# Dissociative sticking on immobile one-dimensional rows

## Statement

In this model of a cold metal surface, H₂S dissociates into HS and H, which occupy two adjacent sites of one row. Rows are independent and start empty. Fragments neither move nor desorb. Every empty adjacent pair reacts at the same constant rate $k$, and a molecule that meets a blocked pair returns to the gas.

The coverage $\theta$ is the mean fraction of sites holding either fragment. The sticking probability $S$, divided by its clean-surface value $S_0$, equals the mean fraction of adjacent pairs that are empty. On an infinite row,

$$\frac{S}{S_0}=(1-\theta)\left[1+\tfrac12\ln(1-\theta)\right],\tag{1}$$

and sticking stops at the jamming coverage $\theta_J=1-e^{-2}$ = 0.865. The smallest even ring that can jam before filling has six sites and a mean final coverage of $8/9$.

Below, $t$ is time, $\tau=kt$, $x=e^{-\tau}$ and $u=1-x$; a dot means $d/d\tau$.

## Six-site ring

Odd rings leave a vacancy by parity, and rings of two or four sites fill completely. On six sites, the first molecule leaves a chain of four vacancies. Reaction on either outer pair of this chain leaves room for a third molecule (state $a$). Reaction on the middle pair strands two single vacancies (state $b$). With the other states labelled by their number of molecules, the probabilities obey

$$\dot p_0=-6p_0,\quad \dot p_1=6p_0-3p_1,\quad \dot p_a=2p_1-p_a,\quad \dot p_b=p_1,\quad \dot p_3=p_a.$$

Successive integration from the empty ring gives:

| State | Empty sites | Empty pairs | Probability |
|---|---|---|---|
| 0 | 6 | 6 | $x^6$ |
| 1 | 4 | 3 | $2(x^3-x^6)$ |
| $a$ | 2 | 1 | $\frac65x-2x^3+\frac45x^6$ |
| $b$ | 2 | 0 | $\frac13(1-x^3)^2$ |
| 3 | 0 | 0 | $\frac23-\frac65x+\frac23x^3-\frac2{15}x^6$ |

Averaging the empty sites and pairs, and dividing each by six,

$$1-\theta_6=\frac19+\frac25x+\frac49x^3+\frac2{45}x^6,\qquad \frac{S_6}{S_0}=\frac15x+\frac23x^3+\frac2{15}x^6.\tag{2}$$

As $t\to\infty$, one ring in three ends in state $b$, and $\theta_6\to8/9$ = 0.889.

## Proof for the long row

On a ring of $N$ sites, let $P_n$ be the probability that $n$ given consecutive sites are empty, so that $1-\theta=P_1$ and $S/S_0=P_2$. For $n<N$, this stretch is lost by reaction on its $n-1$ internal pairs or on the two pairs crossing its ends, each of which needs one more empty site:

$$\dot P_n=-(n-1)P_n-2P_{n+1},\qquad P_N=x^N.$$

Substituting $P_n=x^{n-1}Q_n$ gives $dQ_n/du=-2Q_{n+1}$, with $Q_n=1$ at $u=0$ and $Q_N=1-u$. Repeated integration yields

$$Q_n=\tfrac12\left(E_{N-n}+E_{N-n+1}\right),\qquad E_m=\sum_{j=0}^{m}\frac{(-2u)^j}{j!}.$$

For $N=6$ this reproduces (2). For $N\to\infty$ at fixed $n$, $Q_n\to e^{-2u}$, so

$$1-\theta=e^{-2u},\qquad \frac{S}{S_0}=(1-u)\,e^{-2u}.$$

Inserting $u=-\tfrac12\ln(1-\theta)$ proves (1). As $t\to\infty$, $u\to1$ and $P_2\to0$, leaving a fraction $e^{-2}$ of the sites as isolated vacancies.

## Comparison

By Taylor's theorem, $E_5$ and $E_6$ lie on opposite sides of $e^{-2u}$. Their mean is $1-\theta_6$, so at equal times

$$|\theta_6-\theta|\le\tfrac12|E_6-E_5|=\tfrac{2}{45}u^6.$$

At jamming the difference is 0.0242, against a bound of 0.0444.

Compared at equal coverage, the six-site ring and the infinite row have nearly the same $S/S_0$, plotted here on a logarithmic scale, until $\theta$ approaches jamming. The ring's value is higher by a factor of only 1.08 at $\theta$ = 0.75, but by 2.6 at $\theta$ = 0.85. The curves separate because sticking on the infinite row stops at $\theta_J$ = 0.865, while the ring goes on filling to a mean coverage of 0.889.

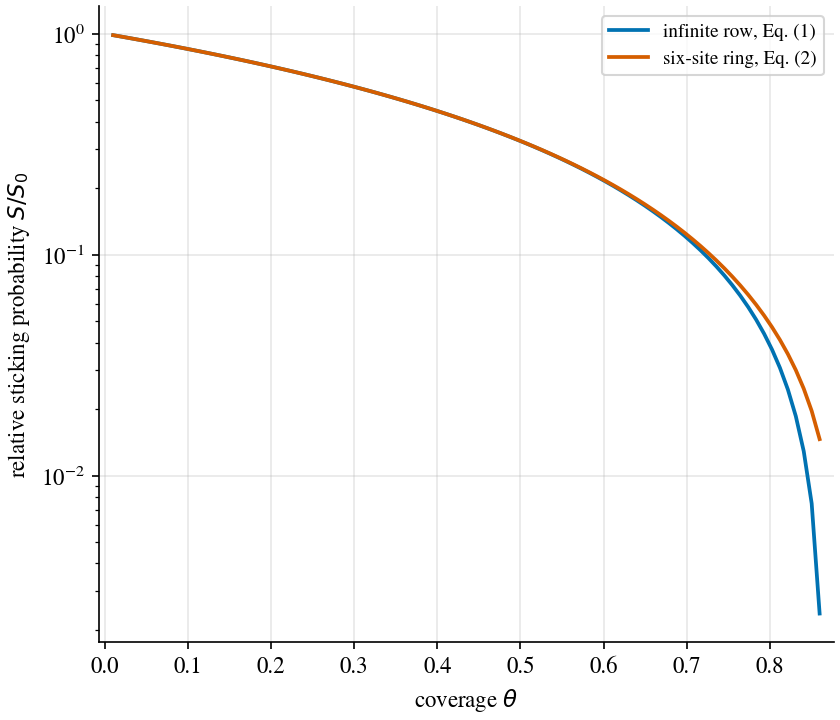

Take H₂S of mass $M$ = 34 amu at pressure $p$ = 10⁻⁴ Pa and gas temperature $T$ = 300 K. The Hertz–Knudsen flux is $\Phi=p/\sqrt{2\pi Mk_BT}$ = 2.61 × 10¹⁴ cm⁻² s⁻¹. Assume $S_0$ = 0.5 and an area per site $A$ = 0.1 nm². With one pair per site, the model's rate is $k=S_0\Phi A$ = 0.130 s⁻¹. The infinite row reaches coverage $\theta$ at $t=-k^{-1}\ln[1+\tfrac12\ln(1-\theta)]$. At equal coverage, (1) and (2) give:

| Coverage | $S/S_0$, six sites | $S/S_0$, infinite row | $t$, infinite row (s) |
|---|---|---|---|
| 0.25 | 0.642 | 0.642 | 1.19 |
| 0.5 | 0.327 | 0.327 | 3.26 |
| 0.75 | 0.0832 | 0.0767 | 9.06 |
| 0.85 | 0.0198 | 0.00772 | 22.7 |